Bulk permittivity and dead layer from a thickness series: TiN/TiON/ZrO₂/TiN capacitors

1. Data and question

Five planar capacitors have the layer sequence TiN / TiON / ZrO₂ / TiN. The TiON is an oxidised part of the bottom electrode, and the ZrO₂ thickness changes from sample to sample. Throughout this page t is the total distance between the two conducting surfaces, TiON included, and c is the small-signal capacitance divided by the electrode area. All readings were made up for the exercise and rounded as data are. What we infer from them belongs to the model capacitor and is not a measured property of ZrO₂ or TiON.

From each reading we form a length y, proportional to the inverse capacitance, and an apparent relative permittivity:

y = ε₀/c,   ε_app = t/y.

Here ε₀ is the vacuum permittivity, and ε_app is the permittivity that a uniform film of thickness t would need to give the capacitance c.

Sample | t (nm) | c (fF/µm²) | y (nm) | ε_app
1 | 5.1 | 44.5 | 0.1990 | 25.6
2 | 6.9 | 35.1 | 0.2523 | 27.4
3 | 10.0 | 26.0 | 0.3405 | 29.4
4 | 14.1 | 19.9 | 0.4449 | 31.7
5 | 19.9 | 14.4 | 0.6149 | 32.4

The readings come with four uncertainties, rounding included. Two describe scatter from sample to sample: a relative uncertainty r = 1 % in each c, and σ_t = 0.1 nm in each t. Two describe errors shared by all samples: σ_a = 2 % in the electrode area, and σ_Δ = 0.2 nm in the zero of the thickness scale. Each is the standard deviation of an error of zero mean. We take the errors as mutually independent and carry them to first order.

The apparent permittivity rises with thickness. The task is to find the permittivity of the ZrO₂ layer, to establish what the series determines about the TiON layer, and to attach an uncertainty to each result.

2. The forward model

The field is normal to the electrodes and uniform along them, and the electrodes are ideal conductors. Both layers are linear, lossless insulators. The TiON, our dead layer, has thickness d and relative permittivity ε_d. The ZrO₂ has thickness t − d and relative permittivity ε_b. The parameters d, ε_d and ε_b are the same in all five samples, with d ≤ t. No free charge inside the stack responds to the test signal.

By Gauss's law, a signal charge q per area on the electrodes then produces the same displacement field q in both layers. The electric fields are q/(ε₀ε_d) and q/(ε₀ε_b), and the voltage is their integral across the stack:

V = (q/ε₀) [d/ε_d + (t − d)/ε_b].

With c = q/V this becomes

y = t/ε_app = t/ε_b + d(1/ε_d − 1/ε_b).   (1)

The order of the layers does not enter the integral, so (1) also holds for a dead layer split between the two electrodes, with d its total thickness. Equation (1) is a straight line:

y = mt + b,   m = 1/ε_b,   b = d(1/ε_d − 1/ε_b).   (2)

A plot of 1/c against t therefore has slope m/ε₀ and intercept b/ε₀. Solving for the apparent permittivity gives

ε_app = ε_b t/(t + t*),   t* = b/m = d(ε_b/ε_d − 1).   (3)

The stack has the capacitance of a pure ZrO₂ film of thickness t + t*. If ε_d < ε_b, then b and t* are positive, and ε_app rises towards ε_b as t grows.

3. Fitting the line

An error δc changes y by δy = −y δc/c. An error δt moves a point along the thickness axis. Together they displace sample i vertically from the true line by ηᵢ = δyᵢ − m δtᵢ, which has the variance

σᵢ² = (r yᵢ)² + (m σ_t)².   (4)

In (4) we use the slope through the first and last points, m₀ = 0.0281. An error in the weights multiplies displacements that are themselves of first order, so this choice affects the fit at second order.

We minimise χ² = Σ wᵢ(yᵢ − mtᵢ − b)² with weights wᵢ = 1/σᵢ². Define

S = Σ wᵢ,   t̄ = Σ wᵢtᵢ/S,   ȳ = Σ wᵢyᵢ/S,   Q = Σ wᵢ(tᵢ − t̄)².

Setting the derivative with respect to b to zero makes the line pass through (t̄, ȳ). Setting the derivative with respect to m to zero then gives

m = Σ wᵢ(tᵢ − t̄)yᵢ/Q,   b = ȳ − m t̄.   (5)

Our data give S = 2.64 × 10⁵ nm⁻², t̄ = 8.991 nm, ȳ = 0.3088 nm and Q = 5.18 × 10⁶, a pure number. Hence

m = 0.02782,   b = 0.0587 nm,   ε_b = 1/m = 36.0,   t* = 2.11 nm.

Reading ε_app of the thickest sample as the permittivity of the ZrO₂ would give a value 10 % below this ε_b. By (3), ε_app reaches 9/10 of ε_b at t = 9t* = 19.0 nm.

The fit (5) separates the ZrO₂ from the dead layer, as the plot of y against t shows: the five readings follow a line parallel to that of a uniform film with ε_b = 36.0, but higher by b = 0.0587 nm. Extrapolated beyond the data, the fitted line reaches y = 0 at t = −t*, so the same displacement can be read as an extra ZrO₂ thickness t* = 2.11 nm. This constant offset makes up a smaller share of y in the thicker samples, which is why ε_app = t/y rises with t.

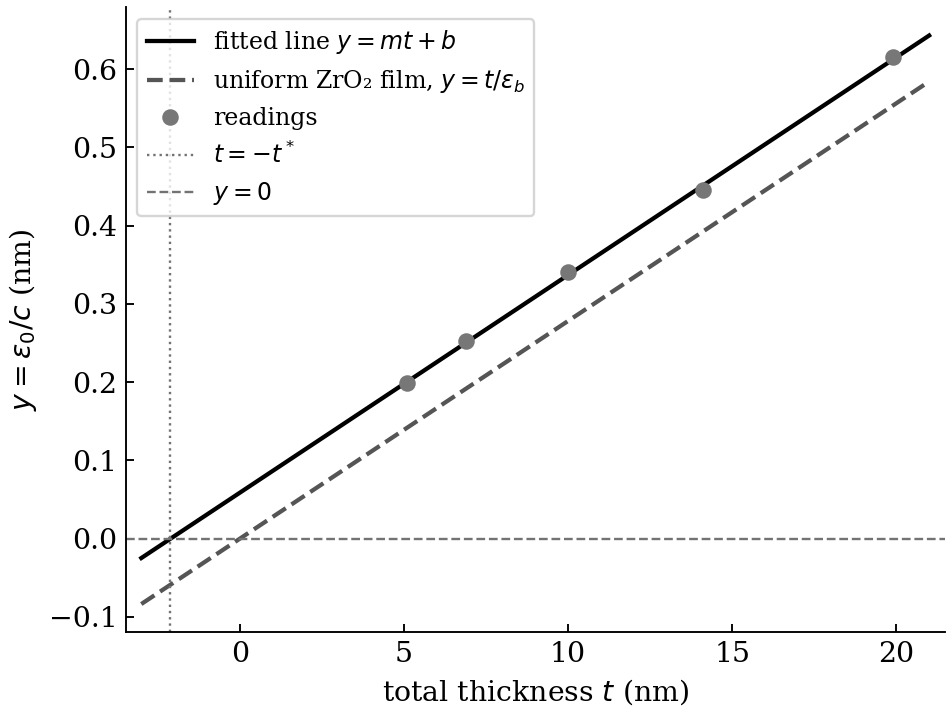

4. How scatter carries through

Write the fitted line as Y(t) = ȳ + m(t − t̄). Inserting the displacements ηᵢ into (5) gives the errors of its slope and of its height at t̄:

δm = Σ wᵢ(tᵢ − t̄)ηᵢ/Q,   δY(t̄) = Σ wᵢηᵢ/S.

The ηᵢ are independent and have variances 1/wᵢ. These two errors therefore have variances 1/Q and 1/S. Their covariance is Σ wᵢ(tᵢ − t̄)/(SQ), which vanishes by the definition of t̄. At any thickness, then,

Var Y(t) = 1/S + (t − t̄)²/Q.   (6)

The intercept is Y(0), and its error is δb = δY(t̄) − t̄ δm, so

Var m = 1/Q,   Var b = 1/S + t̄²/Q,   Cov(m, b) = −t̄/Q.   (7)

Numerically σ_m = 0.00044 and σ_b = 0.0044 nm, with a correlation coefficient of -0.90. The correlation is negative because the line pivots about t̄: a steeper line meets the axis t = 0 lower down.

From ε_b = 1/m follows δε_b = −ε_b² δm. From t* = b/m follows δt* = (δb − t* δm)/m = δY(−t*)/m. The uncertainties due to scatter are thus

σ(ε_b) = ε_b²/√Q = 0.57,   σ(t*) = √[Var Y(−t*)]/m = 0.19 nm.

The residuals test the line against the stated scatter:

Sample | σᵢ (nm) | [yᵢ − Y(tᵢ)]/σᵢ
1 | 0.0034 | -0.47
2 | 0.0038 | 0.42
3 | 0.0044 | 0.83
4 | 0.0053 | -1.14
5 | 0.0068 | 0.38

Each residual equals ηᵢ − δY(tᵢ). The covariance of these two terms is Var Y(tᵢ), so the residual has variance σᵢ² − Var Y(tᵢ). By (6), Σ wᵢ Var Y(tᵢ) = 2, and the expected χ² is 5 − 2 = 3. We find χ² = 2.53, below this expectation, so the residuals give no ground to reject the line.

A good fit does not prove that d is constant. If the dead layer grew as d = d₀ + κt, equation (1) would still be a line, with slope 1/ε_b + κ(1/ε_d − 1/ε_b). Identifying the slope with 1/ε_b rests on the premise κ = 0.

5. What the intercept leaves open

The model has three parameters, but (2) depends on them through two numbers, m and b. For any trial thickness d, the choice

1/ε_d = m + b/d   (8)

returns the same line at every t ≥ d. The capacitances thus fix d and ε_d only in the combination b, and neither more samples nor more precise readings can separate them. For four assumed trial thicknesses, the following pairs fit with the same χ²:

d (nm) | ε_d
0.5 | 6.9
1.0 | 11.6
2.0 | 17.5
4.0 | 23.5

Since b is positive, ε_d increases with d along this family, and bounds follow from its two ends. Adding the premise ε_d ≥ 1 gives d ≥ b/(1 − m) = 0.060 nm. The dead layer must fit into the thinnest sample, d ≤ t₁, which gives ε_d ≤ t₁/Y(t₁) = 25.4. Both bounds are evaluated at the best-fit m and b.

Predicting a capacitance does not require the separation. For a further sample with t = 8.0 nm, the line gives c = ε₀/Y(t) = 31.5 fF/µm², and (6) gives a relative uncertainty of 0.71 % from the fit. Treating m and b as independent would overstate this as 2.0 %, so the covariance in (7) has to be kept.

6. How shared errors carry through

Suppose the area used to compute c is 1 + a times the true area, and every thickness reading is too large by Δ. Each y is then multiplied by 1 + a and each t is shifted by Δ. The fit returns

m′ = (1 + a)m,   b′ = (1 + a)(b − mΔ),   t*′ = t* − Δ.   (9)

The residuals and the σᵢ of (4) are both multiplied by 1 + a, so χ² is unchanged. Neither error can be detected from the quality of the fit. To first order they contribute

δε_b/ε_b = −a,   δb/b = a − Δ/t*,   δt*/t* = −Δ/t*.

The area error affects ε_b and leaves t* alone, while the thickness offset does the reverse. For a uniform film to mimic our intercept, every thickness would have to be read too small by t*, which is 10.6 times the stated σ_Δ.

Equation (9) also covers a change of convention. Plotting against the ZrO₂ thickness t − d amounts to Δ = −d. The slope stays the same, and the intercept becomes b + md = d/ε_d. An intercept must therefore be quoted together with the definition of the thickness axis.

7. Separating d from ε_d

We now add one reading of another kind, also made up for the exercise. A cross-sectional image gives the TiON thickness as d = 1.2 nm with σ_d = 0.2 nm. We take the imaged layer to be the dead layer of the model, and its error to be independent of all the others. Equation (8) then selects one member of the family:

ε_d = d/(md + b) = d/Y(d) = 13.0.   (10)

This is the apparent permittivity of the line extrapolated to t = d, where the film consists of dead layer alone. Its logarithmic differential is δd/d − [δY(d) + m δd]/Y(d). The error of the line has a part δY_fit from scatter and, by (9), a part aY − mΔ from the shared errors. Using Y(d) − md = b we obtain

δε_d/ε_d = −δY_fit(d)/Y(d) − a + mΔ/Y(d) + b δd/[d Y(d)].

The four terms are independent, so their variances add:

[σ(ε_d)/ε_d]² = Var Y(d)/Y(d)² + σ_a² + [m σ_Δ/Y(d)]² + [b σ_d/(d Y(d))]².   (11)

The table collects the relative standard uncertainties in percent from sections 4, 6 and 7. Each total is the root of the sum of squares in its row.

Quantity | Scatter | Area | Thickness zero | Reading of d | Total
ε_b | 1.6 | 2.0 | 0 | 0 | 2.5
b | 7.5 | 2.0 | 9.5 | 0 | 12.2
t* | 8.9 | 0 | 9.5 | 0 | 13.0
ε_d | 4.3 | 2.0 | 6.0 | 10.6 | 13.1

8. Result

The thickness series by itself gives, for the model capacitor,

ε_b = 36.0 ± 0.9,
b = d(1/ε_d − 1/ε_b) = 0.059 ± 0.007 nm,
t* = 2.11 ± 0.28 nm.

With the imaged thickness it also gives

ε_d = 13.0 ± 1.7.

The largest contribution to the uncertainty comes from the area for ε_b, from the thickness zero for b, and from the reading of d for ε_d. Repeating the series n times with new samples of the same thicknesses multiplies S and Q by n. This divides the scatter column by √n and leaves the other contributions unchanged. As n grows without limit, the relative uncertainty of ε_d falls from 13.1 % to 12.4 %. Halving σ_d with the present five samples lowers it further, to 9.3 %.